\section{Radius-ratio rule of efficient cluster packing}

A solute atom of radius $r_{\mathrm B}$ is surrounded by solvent atoms of radius $r_{\mathrm A}$. All atoms are hard spheres, and every solvent atom of the shell touches the solute. The radius ratio is solute over solvent,
\begin{equation}
R=\frac{r_{\mathrm B}}{r_{\mathrm A}} .
\end{equation}
Let $q$ be the number of shell atoms that touch a given shell atom. The rule assigns to the shell the number
\begin{equation}
N_q(R)=\frac{4\pi}{\pi(2-q)+2q\arccos\!\left[\sin\frac{\pi}{q}\,\sqrt{1-\dfrac{1}{(1+R)^2}}\,\right]} .
\label{eq:rule}
\end{equation}
The shell closes with identical regular cells at
\begin{equation}
R_3=0.225,\qquad R_4=0.414,\qquad R_5=0.902,
\label{eq:values}
\end{equation}
where $N_3=4$, $N_4=6$ and $N_5=12$. The index of $R_q$ is the contact number $q$, not the number of atoms in the shell. Between these ratios $N_q$ is a quotient of areas and need not be an integer.

\subsection{The contact angle}

The centres of the shell atoms lie at the distance $r_{\mathrm A}+r_{\mathrm B}=r_{\mathrm A}(1+R)$ from the solute centre. Two touching shell atoms have centres $2r_{\mathrm A}$ apart. Call the angle between them, seen from the solute, $2\alpha$. Half of the isosceles triangle formed by the three centres gives
\begin{equation}
\sin\alpha=\frac{1}{1+R},\qquad \cos\alpha=\sqrt{1-\frac{1}{(1+R)^2}} .
\label{eq:alpha}
\end{equation}
Projected from the solute centre onto a unit sphere, each shell atom becomes a circular cap of angular radius $\alpha$. Caps of touching atoms touch, because their centres are $2\alpha$ apart.

The caps leave gaps between them, so the area of a cap is not the area to be counted. Each atom is given a cell, which contains its cap and its share of the gaps. With cells of equal area $\Omega_q$ the count is
\begin{equation}
N_q=\frac{4\pi}{\Omega_q} .
\label{eq:quotient}
\end{equation}
Both derivations find $\Omega_q$ and the closing ratios.

\section{Derivation A: angles of a spherical polygon}

\subsection{Area of the cell}

Take as the cell a regular spherical polygon with $q$ sides, each tangent to the cap. Its sides are arcs of great circles. Let $P$ be the centre of the cap, $M$ the point where one side touches it, and $V$ a corner at the end of that side. The triangle $PMV$ has these parts:
\begin{itemize}
\item the side $PM$ has angular length $\alpha$;
\item the angle at $M$ is $\pi/2$, since a tangent meets the radius at a right angle;
\item the angle at $P$ is $\pi/q$, since $2q$ such triangles surround $P$;
\item the angle at $V$ is called $\beta$, so the corner angle of the cell is $2\beta$.
\end{itemize}
The side $PM$ lies opposite the angle $\beta$. The spherical law of cosines for angles reads
\begin{equation}
\cos\beta=-\cos\frac{\pi}{q}\cos\frac{\pi}{2}+\sin\frac{\pi}{q}\sin\frac{\pi}{2}\cos\alpha
=\sin\frac{\pi}{q}\cos\alpha .
\label{eq:beta}
\end{equation}
By Girard's theorem the area of a triangle on the unit sphere is its angle sum minus $\pi$. The cell consists of $2q$ congruent triangles, hence
\begin{equation}
\Omega_q=2q\left(\frac{\pi}{q}+\frac{\pi}{2}+\beta-\pi\right)=\pi(2-q)+2q\beta .
\label{eq:girard}
\end{equation}
Inserting $\beta$ from \eqref{eq:beta}, $\cos\alpha$ from \eqref{eq:alpha} and $\Omega_q$ into \eqref{eq:quotient} gives \eqref{eq:rule}.

\subsection{Closure from the corner angle}

Let identical cells cover the sphere with three cells at every corner. The three corner angles then add to a full turn:
\begin{equation}
3\cdot 2\beta=2\pi,\qquad \beta=\frac{\pi}{3},\qquad \cos\beta=\frac12 .
\end{equation}
Equation \eqref{eq:girard} becomes $\Omega_q=\pi(6-q)/3$, and the number of cells is
\begin{equation}
N_q(R_q)=\frac{12}{6-q} .
\label{eq:count}
\end{equation}
This is 4, 6 and 12 for $q=3$, 4 and 5. The ratio follows from $\sin(\pi/q)\cos\alpha=1/2$. Squaring and using \eqref{eq:alpha} gives
\begin{equation}
1-\frac{1}{(1+R_q)^2}=\frac{1}{4\sin^2(\pi/q)},\qquad
R_q=\frac{2\sin(\pi/q)}{\sqrt{4\sin^2(\pi/q)-1}}-1 ,
\label{eq:closure}
\end{equation}
and its values are those in \eqref{eq:values}.

\section{Derivation B: vectors and a plane integral}

\subsection{The cell from its neighbours}

Put the solute at the origin and one shell atom in the direction $\mathbf n_0=(0,0,1)$. Its $q$ touching neighbours are spread evenly around it, in the directions
\begin{equation}
\mathbf n_k=(\sin2\alpha\cos\varphi_k,\ \sin2\alpha\sin\varphi_k,\ \cos2\alpha),\qquad \varphi_k=\frac{2\pi k}{q} .
\end{equation}
The cell is now the set of directions $\mathbf x$ that are at least as close to $\mathbf n_0$ as to each $\mathbf n_k$, so that $\mathbf x\cdot\mathbf n_0\ge\mathbf x\cdot\mathbf n_k$. Adding these $q$ conditions removes the horizontal components and leaves $z\,(1-\cos2\alpha)\ge0$. The cell therefore lies in the half space $z\ge0$, and apart from a set of zero area it can be drawn on the plane $z=1$.

A point of that plane is $\mathbf x=(\rho\cos\varphi,\rho\sin\varphi,1)$. On the boundary towards neighbour $k$ the two scalar products are equal:
\begin{equation}
1=\rho\sin2\alpha\cos(\varphi-\varphi_k)+\cos2\alpha,
\qquad
\rho\cos(\varphi-\varphi_k)=\frac{1-\cos2\alpha}{\sin2\alpha}=\tan\alpha .
\end{equation}
This is a straight line at the distance $\tan\alpha$ from the point $(0,0,1)$. The $q$ lines bound a regular plane polygon.

\subsection{Its solid angle}

An element $\rho\,d\rho\,d\varphi$ of the plane lies at the distance $\sqrt{1+\rho^2}$ from the origin, and its normal is tilted from the line of sight by an angle with cosine $1/\sqrt{1+\rho^2}$. It subtends
\begin{equation}
d\Omega=\frac{\rho\,d\rho\,d\varphi}{(1+\rho^2)^{3/2}} .
\end{equation}
The polygon consists of $2q$ equal right triangles. In the one with $0\le\varphi\le\pi/q$, the radius runs from 0 to $\tan\alpha/\cos\varphi$. The radial integral is
\begin{equation}
\int_0^{\tan\alpha/\cos\varphi}\frac{\rho\,d\rho}{(1+\rho^2)^{3/2}}
=1-\frac{\cos\varphi}{\sqrt{\cos^2\varphi+\tan^2\alpha}}
=1-\frac{\cos\alpha\cos\varphi}{\sqrt{1-\cos^2\alpha\sin^2\varphi}} .
\end{equation}
The last step uses $\cos^2\varphi+\tan^2\alpha=1/\cos^2\alpha-\sin^2\varphi$. With $u=\cos\alpha\sin\varphi$ the remaining integral is that of $du/\sqrt{1-u^2}$, so
\begin{equation}
\Omega_q=2q\left[\frac{\pi}{q}-\arcsin\!\left(\cos\alpha\sin\frac{\pi}{q}\right)\right] .
\label{eq:arcsin}
\end{equation}
Replacing $\arcsin u$ by $\pi/2-\arccos u$ gives
\begin{equation}
\Omega_q=\pi(2-q)+2q\arccos\!\left(\sin\frac{\pi}{q}\cos\alpha\right),
\end{equation}
and \eqref{eq:quotient} again yields \eqref{eq:rule}.

\subsection{Closure from contact within the ring}

The neighbours of $\mathbf n_0$ must not overlap one another. For two adjacent ones,
\begin{align}
\mathbf n_k\cdot\mathbf n_{k+1}-\cos2\alpha
&=\sin^2 2\alpha\cos\frac{2\pi}{q}+\cos^2 2\alpha-\cos2\alpha\notag\\
&=2\sin^2\alpha\left(1-4\sin^2\frac{\pi}{q}\cos^2\alpha\right) .
\label{eq:ring}
\end{align}
Their angular separation is at least $2\alpha$ if this difference is zero or negative, which requires
\begin{equation}
2\sin\frac{\pi}{q}\cos\alpha\ge1 .
\label{eq:fit}
\end{equation}
Equality means that adjacent neighbours touch, and the ring is closed. This is the condition \eqref{eq:closure}, reached without a corner angle. The arcsine in \eqref{eq:arcsin} is then $\pi/6$, so $\Omega_q=2\pi-q\pi/3$ and the count is again \eqref{eq:count}.

Explicit coordinates show that the three closed shells exist. In each set below, $1+R$ is the distance of a point from the origin divided by half the smallest separation.
\begin{itemize}
\item For $N=4$ take $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. The distance is $\sqrt3$ and the separation $2\sqrt2$, so $R_3=\sqrt{3/2}-1$.
\item For $N=6$ take the points at unit distance on the positive and negative axes. The smallest separation is $\sqrt2$, so $R_4=\sqrt2-1$.
\item For $N=12$ take $(0,\pm1,\pm g)$, $(\pm1,\pm g,0)$ and $(\pm g,0,\pm1)$ with $g=(1+\sqrt5)/2$. The distance is $\sqrt{1+g^2}$. Since $g^2=g+1$, each point has five others at the smallest separation 2, so $R_5=\sqrt{1+g^2}-1$.
\end{itemize}

\subsection{Which $q$ belongs to a given $R$}

All atoms that touch $\mathbf n_0$ lie on one circle of angular radius $2\alpha$ around it. Among $q$ atoms on this circle the smallest gap in azimuth is at most $2\pi/q$, so even spacing gives the most room. Condition \eqref{eq:fit} therefore decides whether $q$ touching neighbours fit, and it amounts to $R\ge R_q$. For $q=6$ it would demand $\cos\alpha\ge1$, which no finite $R$ satisfies. Taking the largest $q$ that fits gives the following intervals.

\begin{center}
\begin{tabular}{llll}
$q$ & interval of $R$ & $N_q$ at lower end & $N_q$ towards upper end\\
\hline
3 & $R_3\le R<R_4$ & 4 & 5.40\\
4 & $R_4\le R<R_5$ & 6 & 11.2\\
5 & $R\ge R_5$ & 12 & unbounded
\end{tabular}
\end{center}

The last entry follows from $\cos\alpha\to1$, for which the arccosine tends to $\pi/2-\pi/5$ and $\Omega_5$ to zero. At $R_4$ and $R_5$ the assigned number jumps, because $q$ changes by one.

Taking the largest $q$ that fits selects one branch of \eqref{eq:rule} in each interval; the figure shows $N_q(R)$ for fixed $q=3$, 4 and 5, with each branch also continued outside its own interval. At $R_4$ the assigned number steps up from the curve for $q=3$ to that for $q=4$, from 5.40 to 6, and at $R_5$ from the curve for $q=4$ to that for $q=5$, from 11.2 to 12.

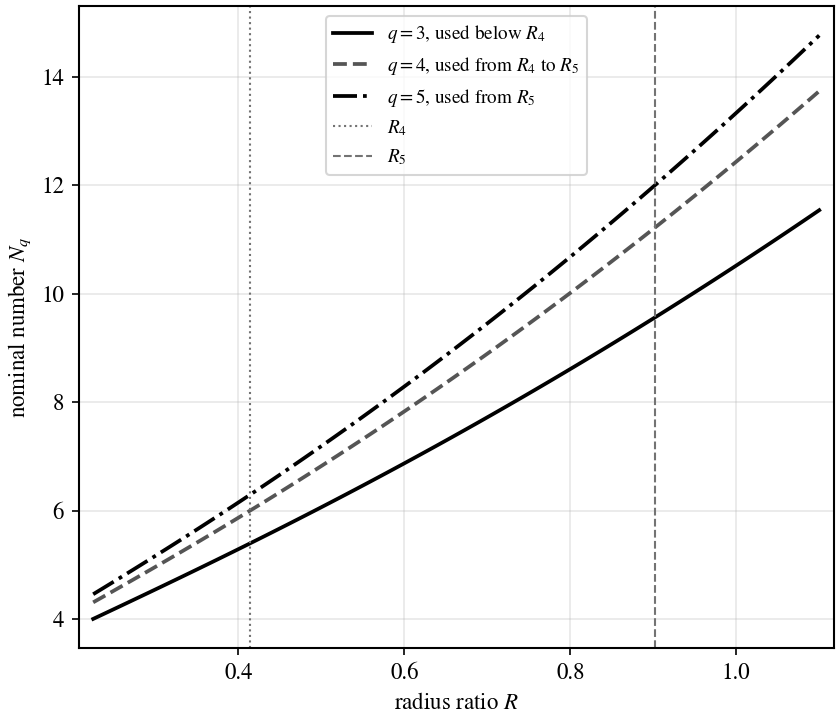

\section{What each route assumes}

Both routes assume equal hard solvent spheres, all in contact with the solute, and both give every shell atom the same cell. They differ in the rest.

\begin{itemize}
\item \textbf{Derivation A} postulates the shape of the cell: a regular polygon tangent to the cap. It uses Girard's theorem and the law of cosines for angles. For closure it assumes that three cells meet at each corner.
\item \textbf{Derivation B} postulates $q$ touching neighbours in even spacing, with no other atom cutting the cell. The polygon then follows from equal distances, and its area from an elementary integral. For closure it assumes that adjacent neighbours touch.
\end{itemize}

Inside an interval, above $R_q$, condition \eqref{eq:fit} is a strict inequality and $\beta<\pi/3$. Three corners then leave an angle $2\pi-6\beta$ uncovered. Identical regular cells with three at a corner do not cover the sphere there, and \eqref{eq:quotient} is a definition of the nominal number $N_q$. It is not a proof that this many spheres fit.

\section{Worked case: boron in amorphous Ni$_{81}$B$_{19}$}

Take an amorphous metal film of composition Ni$_{81}$B$_{19}$ on a silicon contact, and in it a boron atom away from the film surfaces. Nickel is the solvent and boron the solute. The model uses assumed hard-sphere radii of 1.25~\AA{} for nickel and 0.92~\AA{} for boron. The results below belong to this model.

\subsection{Nominal number}

The ratio is $R=0.736$, which lies between $R_4$ and $R_5$, so $q=4$. Equation \eqref{eq:rule} gives
\begin{equation}
N_4(R)=9.29 .
\end{equation}
The integer part is 9.

\subsection{A shell of nine that fits}

Whether nine spheres fit is settled by construction. Place three atoms on the equator of the unit sphere at equal azimuthal spacing. Place three more at height $h=\sqrt5/3$ and three at height $-h$, each at an azimuth midway between two equatorial atoms. The latter six form a trigonal prism at the distance $2/3$ from the axis. The scalar products that decide about contact are
\begin{align}
\text{equatorial atom, nearest prism atom:}\quad &\frac23\cdot\frac12=\frac13,\\
\text{two atoms of one triangle:}\quad &-\frac12\cdot\frac49+\frac59=\frac13,\\
\text{two atoms one above the other:}\quad &\frac49-\frac59=-\frac19 .
\end{align}
All other pairs have negative products too. The smallest separation thus has cosine $1/3$, and every atom has four neighbours at this separation. Contact requires $\cos2\alpha=1/3$, hence $\sin^2\alpha=1/3$ and
\begin{equation}
R=\sqrt3-1=0.732 .
\end{equation}
The model ratio is larger, so nine nickel atoms fit around the boron atom without overlap.

At $R=\sqrt3-1$ the rule gives $N_4=9.24$, although the shell has nine atoms with four contacts each. Nine regular cells would have 97.4\,\% of the area of the sphere. The remainder arises because the four neighbours of an atom are not evenly spaced around it.

\subsection{Sensitivity to the radii}

Differentiating \eqref{eq:rule} at fixed $q$, with $y=1+R$ and $s=\sin(\pi/q)$, gives
\begin{equation}
\frac{dN_q}{dR}=\frac{N_q^2}{4\pi}\;\frac{2qs}{y^2\sqrt{y^2-1}\,\sqrt{1-s^2(1-1/y^2)}} .
\end{equation}
Every factor is positive, so $N_q$ grows with $R$ within an interval. In the model the slope is 11.1. To first order, raising the boron radius by an assumed 0.05~\AA{} raises the nominal number by 0.45.

\subsection{The inverse question}

Setting $\Omega_q=4\pi/N$ in \eqref{eq:girard} and solving for $R$ gives the ratio that belongs to a chosen nominal number:
\begin{equation}
\beta_N=\frac{\pi(q-2)+4\pi/N}{2q},\qquad
R=\left[1-\frac{\cos^2\beta_N}{\sin^2(\pi/q)}\right]^{-1/2}-1 .
\end{equation}
For $q=4$ and $N=9$ it is 0.710, which is below the $\sqrt3-1$ of the shell constructed above. For $N=10$ it is 0.799. With the assumed nickel radius, a nominal number of ten thus belongs to a solute radius of 0.999~\AA.

\subsection{Shared nickel atoms}

Suppose that every boron atom has nine nickel neighbours and touches no other boron atom. Counting the nickel--boron contacts from both sides gives
\begin{equation}
\text{boron contacts per nickel atom}=9\cdot\frac{19}{81}=2.11 .
\end{equation}
The composition supplies 4.26 nickel atoms per boron atom, fewer than the nine that separate shells would need. Neighbouring shells in this model therefore share nickel atoms.